## How do I get the interface charge of a bonded junction from its barrier under bias?

Two identical n-type 4H-SiC crystals are bonded, and the interface holds a fixed negative charge. My data, made up for this exercise, give the height $qB$ of the interface conduction-band edge above the Fermi level of the negatively biased crystal ($q$ is the elementary charge):

| Bias $V$ (V) | $B$ (V) |
|---|---|
| 0.5 | 0.89 |
| 1.0 | 0.68 |
| 2.0 | 0.38 |
| 3.0 | 0.18 |

Each $B$ has standard error $\sigma$ = 0.01 V. The capacitance per area is $C$ = 42 ± 1 nF/cm². What are the zero-bias band bending, the interface charge and the doping, with errors? At what bias does the barrier vanish?

## Answer

**Model.** Take uniform, fully ionised donors of density $N$, permittivity $\varepsilon$, and a sheet charge $-qN_s$ without a dipole. Use the depletion approximation, with the whole bias dropping across the two depleted layers. Side 1 is the negatively biased, forward side.

Neutrality fixes the total depleted width, $W=x_1+x_2=N_s/N$. Poisson's equation gives the band bendings $\phi_j=qNx_j^2/2\varepsilon$, and continuity of the band edge requires

$$V=\phi_2-\phi_1=\frac{qNW}{2\varepsilon}(x_2-x_1).$$

Hence $x_{1,2}=W/2\mp\varepsilon V/(qNW)$, and the forward barrier is

$$\phi_1=\phi_0\left(1-\frac{V}{4\phi_0}\right)^2,\qquad \phi_0=\frac{qN_s^2}{8\varepsilon N}.$$

This holds for $0\le V\le4\phi_0$. At $V_c=4\phi_0$, both $x_1$ and the barrier vanish.

The capacitance is $C=qN\,dx_2/dV=\varepsilon/W$, so

$$N_s=\frac{8\phi_0C}{q},\qquad N=\frac{8\phi_0C^2}{q\varepsilon}.$$

**Inversion.** Your heights are $B=\phi_1+\xi$, where $q\xi$ is the unknown distance from the bulk Fermi level up to the conduction band. Expanding the square,

$$y\equiv B+\frac V2=\phi_0+\xi+mu,\qquad u=V^2,\quad m=\frac1{16\phi_0}.$$

The initial slope of $B(V)$ is $-1/2$ whatever $\phi_0$ is; the curvature is what separates $\phi_0$ from $\xi$. With bars denoting means over the four points, least squares gives

$$m=\frac1S\sum_i(u_i-\bar u)y_i,\qquad S=\sum_i(u_i-\bar u)^2,$$

$$\phi_0=\frac1{16m},\qquad \xi=\bar y-m\bar u-\frac1{16m}.$$

Here $S$ = 47.3 V⁴ and $m$ = 0.0621 V⁻¹. The residuals give $\chi^2$ = 1.0 for two degrees of freedom.

**Errors.** Take the biases as error-free and the data errors as independent, and propagate to first order. The slope is linear in the $y_i$, so $\sigma_m=\sigma/\sqrt S$. It is uncorrelated with $\bar y$ because $\sum_i(u_i-\bar u)=0$. With $d\phi_0/dm=-16\phi_0^2$,

$$\sigma_{\phi_0}=\frac{16\phi_0^2\,\sigma}{\sqrt S},\qquad \sigma_\xi^2=\frac{\sigma^2}{4}+\left(16\phi_0^2-\bar u\right)^2\frac{\sigma^2}{S}.$$

Since $\sqrt S$ scales as bias squared, halving all biases would quadruple $\sigma_{\phi_0}$. Logarithmic differentiation of the two densities gives

$$\left(\frac{\sigma_{N_s}}{N_s}\right)^2=\left(\frac{\sigma_{\phi_0}}{\phi_0}\right)^2+\left(\frac{\sigma_C}{C}\right)^2,$$

$$\left(\frac{\sigma_N}{N}\right)^2=\left(\frac{\sigma_{\phi_0}}{\phi_0}\right)^2+4\left(\frac{\sigma_C}{C}\right)^2.$$

**Results.** Four quantities follow without the permittivity:

- $\phi_0$ = 1.006 ± 0.024 V
- $\xi$ = 0.118 ± 0.019 V
- $N_s$ = 2.11 × 10¹² cm⁻², with a relative error of 3.3 %
- $V_c$ = 4.02 ± 0.09 V

All four biases lie below $V_c$, as the fit requires.

The height $B$ is plotted against the bias, with the four data points and the fitted parabola for $\phi_0$ = 1.006 V and $\xi$ = 0.118 V. The gap between the curve and the horizontal line at $\xi$ is the forward barrier $\phi_1$. It starts at $\phi_0$, falls with initial slope $-1/2$, and closes with zero slope at $V_c$ = 4.02 V. The data stop at 3.0 V, so both $\xi$ and $V_c$ are extrapolated from the curvature.

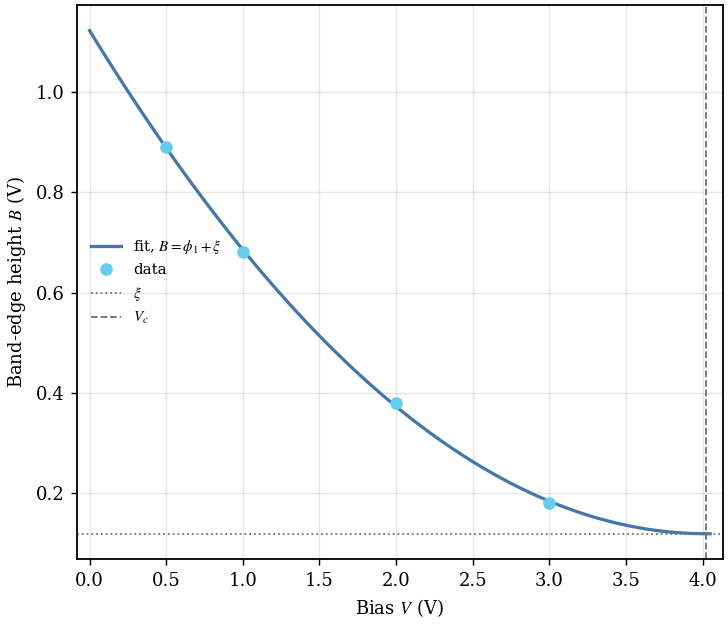

For the doping, take an assumed relative permittivity of 10, treated as error-free. The model then has $N$ = 1.00 × 10¹⁷ cm⁻³, with a relative error of 5.3 %. This value scales as $1/\varepsilon$.